# The wurtzite–rocksalt crossover of Zn$_{1-x}$Mg$_x$O from two cation sites

**Student:** I want the composition at which a Zn$_{1-x}$Mg$_x$O memory layer stops preferring the polar wurtzite structure, which can carry a stored polarisation, to the centrosymmetric rocksalt structure, which cannot. Why can't I draw a straight line between the two end members?

**Lecturer:** Fix the conventions first. Enthalpies are per cation at one fixed pressure, and $x$ is the Mg fraction of the cations. The label $p$ stands for either structure, wz or rs. Define the gap

$$\Delta H(x)=H_{\rm rs}(x)-H_{\rm wz}(x),$$

so that a positive gap favours wurtzite. We assume $\Delta H(0)=A$ and $\Delta H(1)=-B$, with $A$ and $B$ positive. The general statement is this: if each structure has a mixing enthalpy $\Omega_p\,x(1-x)$, and $W=\Omega_{\rm rs}-\Omega_{\rm wz}$, the enthalpies cross at the root in $(0,1)$ of

$$Wx^2+(A+B-W)x-A=0. \tag{1}$$

Your straight line is the case $W=0$, with the root $x_0=A/(A+B)$.

**Student:** That puts the parabola in by hand. Show me a model that produces it.

**Lecturer:** Try one cation site, holding Mg with probability $x$ and Zn otherwise. Its mean enthalpy is linear in $x$ in either structure, so one site gives $W=0$. The next model has two equivalent sites, occupied independently with the same probability $x$. In each structure it has three levels, $e_0^p$, $e_1^p$ and $e_2^p$, the enthalpies per cation of the pairs Zn–Zn, Zn–Mg and Mg–Mg. The oxygen is included in these levels, and they do not depend on $x$.

The three kinds of pair have the probabilities $(1-x)^2$, $2x(1-x)$ and $x^2$, so

$$H_p(x)=(1-x)^2e_0^p+2x(1-x)\,e_1^p+x^2e_2^p .$$

Substitute $(1-x)^2=(1-x)-x(1-x)$ and $x^2=x-x(1-x)$:

$$H_p(x)=(1-x)\,e_0^p+x\,e_2^p+\Omega_p\,x(1-x),\qquad \Omega_p=2e_1^p-e_0^p-e_2^p . \tag{2}$$

There is the parabola. The mixing parameter is twice the height of the mixed level above the midpoint of the two pure levels.

**Student:** Why doesn't each pair drop into whichever structure is lower for it?

**Lecturer:** Because we are comparing two crystals, each with one structure throughout. The pair samples the local occupations of such a crystal, and the label $p$ is common to all samples. We therefore average at fixed $p$ and compare afterwards.

Subtracting the wurtzite levels from the rocksalt levels leaves three gaps. The Zn–Zn gap is $A$, the Mg–Mg gap is $-B$, and I call the mixed gap $C=e_1^{\rm rs}-e_1^{\rm wz}$, which may have either sign. Then

$$\Delta H(x)=A(1-x)^2+2C\,x(1-x)-Bx^2 . \tag{3}$$

**Student:** That is a quadratic, and a quadratic can have two roots or none. Why should there be a single crossover?

**Lecturer:** Use the Mg-to-Zn ratio $r=x/(1-x)$, which runs once through all positive values as $x$ runs through $(0,1)$. Equation (3) becomes

$$\Delta H=(1-x)^2\,\bigl(A+2Cr-Br^2\bigr),$$

and the bracket vanishes at

$$r_\pm=\frac{C\pm S}{B},\qquad S=\sqrt{C^2+AB}.$$

Since $AB>0$, the number $S$ is real and larger than $|C|$. Hence $r_+$ is positive and $r_-$ is negative, whatever the value of $C$. There is one crossing in $(0,1)$, with wurtzite lower before it and rocksalt lower after it.

From $(S+C)(S-C)=AB$ we have $r_+=A/(S-C)$, and $x=r/(1+r)$ gives the crossover of the two-site model:

$$x^*=\frac{A}{A-C+\sqrt{C^2+AB}} . \tag{4}$$

**Student:** I don't see $W$ in that. Is it the root of (1)?

**Lecturer:** Take the difference of the two mixing parameters in (2):

$$W=2C-A+B,\qquad C=\tfrac12\,(W+A-B). \tag{5}$$

With this, (3) reads

$$\Delta H(x)=A(1-x)-Bx+Wx(1-x)=-\bigl[Wx^2+(A+B-W)x-A\bigr],$$

so its zero is the root of (1). Equation (5) also gives $2(A-C)=A+B-W$ and $4S^2=(A+B-W)^2+4AW$, which turn (4) into

$$x^*=\frac{2A}{A+B-W+\sqrt{(A+B-W)^2+4AW}} . \tag{6}$$

This form has no division by $W$. At $W=0$ the square root is $A+B$, and $x^*=A/(A+B)$. In the pair, $W=0$ means that the mixed gap lies midway between $A$ and $-B$. Each structure may still have a large mixing enthalpy, provided that the two are equal.

**Student:** Then give me a case in which the straight line is wrong.

**Lecturer:** Take the following assumed levels, in meV per cation. They define a model alloy, and every number that follows belongs to that model and not to real Zn$_{1-x}$Mg$_x$O. Adding a constant per Zn or per Mg to both structures changes neither the gaps nor the $\Omega_p$, so I have set the lower structure of each end member to zero.

| Pair | Wurtzite | Rocksalt | Gap |
|---|---|---|---|
| Zn–Zn | 0 | 150 | 150 |
| Zn–Mg | 160 | 90 | −70 |
| Mg–Mg | 200 | 0 | −200 |

Equation (2) gives $\Omega_{\rm wz}$ = 120 meV and $\Omega_{\rm rs}$ = 30 meV, so $W$ = −90 meV. With $S$ = 187 meV, equation (4) puts the crossover at $x^*$ = 0.369. The second root of (1) is 4.52, which is not a composition.

Your straight line gives $x_0$ = 0.429. At that composition the gap is $Wx_0(1-x_0)$ = −22.0 meV, so rocksalt is already the lower structure. Between $x^*$ and $x_0$ the straight line picks the wrong one.

**Student:** Both mixing parameters are positive, so mixing costs enthalpy in both structures. Why does the crossover move towards the Zn side?

**Lecturer:** Mixing costs more in wurtzite here, and (1) contains the difference. To get the direction in general we need the slope of the gap,

$$\Delta H'(x)=-(A+B-W)-2Wx=-2(A-C)-2Wx .$$

By (5), $S^2-(A-C)^2=AW$. Multiplying (4) by $W$ and factorising this difference of squares gives $Wx^*=S-(A-C)$. Therefore

$$\Delta H'(x^*)=-2S . \tag{7}$$

Now differentiate the condition $\Delta H(x^*)=0$ with respect to $W$ at fixed $A$ and $B$:

$$\frac{\partial x^*}{\partial W}=\frac{x^*(1-x^*)}{2S}>0 .$$

A negative $W$ narrows the wurtzite range, and a positive $W$ widens it. At $W=0$ we have $2S=A+B$, so

$$x^*=\frac{A}{A+B}+\frac{AB}{(A+B)^3}\,W+O(W^2). \tag{8}$$

Keep $A$ and $B$ as they are and give $W$ some other assumed values by moving the mixed gap. The third row is our model alloy.

| $W$ (meV) | $C$ (meV) | Two sites, (4) | Numerical root of (1) | First order, (8) |
|---|---|---|---|---|
| −600 | −325 | 0.178 | 0.178 | 0.009 |
| −300 | −175 | 0.263 | 0.263 | 0.219 |
| −90 | −70 | 0.369 | 0.369 | 0.366 |
| 0 | −25 | 0.429 | 0.429 | 0.429 |
| 300 | 125 | 0.629 | 0.629 | 0.638 |
| 600 | 275 | 0.750 | 0.750 | 0.848 |

In the last row $W>A+B$, so the initial slope $\Delta H'(0)=W-A-B$ is positive. The first Mg added then favours wurtzite further, and the gap still crosses zero once.

Compare your straight line with the full gap $\Delta H(x)$, plotted for our model alloy and for the first and last rows of the table, all with $A$ = 150 meV and $B$ = 200 meV. The model alloy's gap sags below the line and reaches zero at $x^*$ = 0.369 instead of $x_0$ = 0.429. The curves for $W$ = −600 meV and 600 meV have the same end points, yet they cross zero at 0.178 and 0.750, so the end members alone do not fix the crossover.

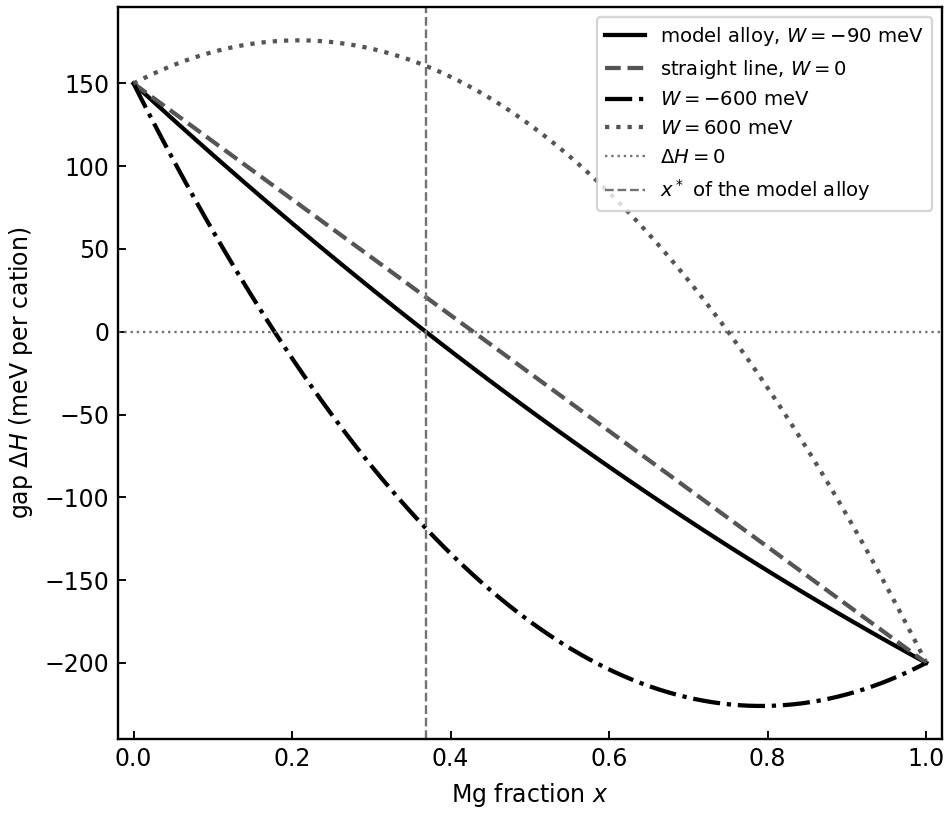

**Student:** A crystal has many sites, and each belongs to many pairs. The two structures don't even have the same geometry. Why should two sites speak for that?

**Lecturer:** Take $N$ cation sites in any geometry, with $\sigma_i=1$ for Mg and $\sigma_i=0$ for Zn. Assume that no term of the total enthalpy involves more than two sites and that the coefficients do not depend on $x$. Because $\sigma_i^2=\sigma_i$, a product can be rewritten as $\sigma_i\sigma_j=\tfrac12[\sigma_i+\sigma_j-(\sigma_i-\sigma_j)^2]$. Any such enthalpy therefore has the form

$$\mathcal H_p=E_p+\sum_i b_i^p\,\sigma_i+\sum_{i<j}K_{ij}^p\,(\sigma_i-\sigma_j)^2 ,$$

with constants $E_p$, $b_i^p$ and $K_{ij}^p$. For independent occupations, $\sigma_i$ averages to $x$. The square $(\sigma_i-\sigma_j)^2$ is 1 for an unlike pair and 0 otherwise, so it averages to $2x(1-x)$. The mean of a sum is the sum of the means, whether or not the pairs share sites. Dividing by $N$ gives a linear function of $x$ plus $\Omega_p\,x(1-x)$, as in (2), with

$$\Omega_p=\frac2N\sum_{i<j}K_{ij}^p .$$

For example, four sites on a square, with $K_1$ on the four edges and $K_2$ on the two diagonals, have $\Omega=2K_1+K_2$. The geometry and the range of the interactions enter the gap through $A$, $B$ and $W$. Choose $C$ by (5), and the two-site model reproduces the gap of the whole crystal at every $x$.

**Student:** Then I can skip the averaging. A two-site cell has the compositions $0$, $\tfrac12$ and $1$, with the gaps $A$, $C$ and $-B$. I'll pass a parabola through those three points.

**Lecturer:** Your parabola has a mixing parameter $W_{\rm fit}$ fixed by $\tfrac12(A-B)+\tfrac14W_{\rm fit}=C$. By (5), that is $W_{\rm fit}=2W$. For our levels it would move the crossover from 0.369 to 0.317.

The factor of two comes from fixing the number of Mg atoms. Your half-filled cell is an unlike pair with certainty, whereas in the random alloy at $x=\tfrac12$ half of the pairs are unlike. In general, put $n=Nx$ Mg atoms on $N$ sites, with all arrangements equally likely. A given pair is then unlike with probability

$$\frac{2n(N-n)}{N(N-1)}=\frac{N}{N-1}\;2x(1-x).$$

The mixing term is multiplied by $N/(N-1)$, which is 2 for your cell and tends to 1 for a large crystal. Two independently occupied sites give that large-crystal limit directly.

**Student:** What if three sites interact at once? Does the single crossing survive?

**Lecturer:** It need not. Take three equivalent sites whose gaps for zero, one, two and three Mg atoms are $u$, $-\tfrac76u$, $\tfrac76u$ and $-u$, with $u>0$. The end members have $A=B=u$, as our premise requires. Independent occupation gives

$$\Delta H=u\Bigl[(1-x)^3-\tfrac72x(1-x)^2+\tfrac72x^2(1-x)-x^3\Bigr]=\frac u2\,(1-3x)(1-2x)(2-3x).$$

This gap vanishes at $x=\tfrac13$, $\tfrac12$ and $\tfrac23$. The signs at the two ends force a crossing, but it was the restriction to pair terms that made it unique and made (1) a quadratic.

**Student:** You have also left out temperature. Shouldn't the entropy of mixing shift the crossover?

**Lecturer:** Assume that the levels do not depend on the temperature $T$ and that the random cation arrangement is the sole source of entropy. The Gibbs energy per cation is then

$$G_p(x)=H_p(x)+k_BT\,\bigl[x\ln x+(1-x)\ln(1-x)\bigr].$$

Both structures have one cation site per formula unit and the same occupation probabilities. The entropy term cancels at equal $x$, so $G_{\rm rs}-G_{\rm wz}=\Delta H$. Under these premises the Gibbs energies cross at the same $x^*$ at every temperature.

**Student:** So $x^*$ is the solubility limit of Mg in wurtzite.

**Lecturer:** No, because a solubility limit lets the two phases have different compositions. Start at $x^*$, where both have the Gibbs energy $G^*$. Put half of the cations into wurtzite at $x^*-\delta$ and half into rocksalt at $x^*+\delta$, with $\delta>0$ and with no interface or strain energy. The overall composition is unchanged, and by (7) the Gibbs energy changes by

$$\tfrac12\bigl[G_{\rm wz}(x^*-\delta)+G_{\rm rs}(x^*+\delta)\bigr]-G^*=\tfrac12\,\delta\,\Delta H'(x^*)+O(\delta^2)=-S\delta+O(\delta^2).$$

This is negative for small enough $\delta$. For our levels at 300 K and $\delta$ = 0.02, the full expression gives −3.744 meV per cation and the linear term gives −3.736 meV. A uniform alloy at $x^*$ can thus lower its Gibbs energy by separating, if its cations can move. The crossover tells you which structure is lower when the cations stay randomly mixed at one composition.

**Student:** At $x^*$ itself the polar structure has no advantage left. Suppose I want it lower by some margin $m$.

**Lecturer:** For $0\le m<A$, solve $\Delta H=m$. The three pair probabilities add up to one, so subtracting $m$ from (3) lowers each of the three gaps by $m$. Replace $A$ by $A-m$, $C$ by $C-m$ and $B$ by $B+m$. By (5), $W$ is unchanged, and (4) becomes

$$x_m=\frac{A-m}{A-C+\sqrt{(C-m)^2+(A-m)(B+m)}} .$$

The new end-member gaps still have opposite signs, so this root is unique in $[0,1]$ as well. For a margin of 50 meV per cation, the uniform, randomly mixed model alloy meets your requirement up to $x_m$ = 0.239. Between there and $x^*$ = 0.369 wurtzite is lower by less than that margin, and beyond $x^*$ rocksalt is lower.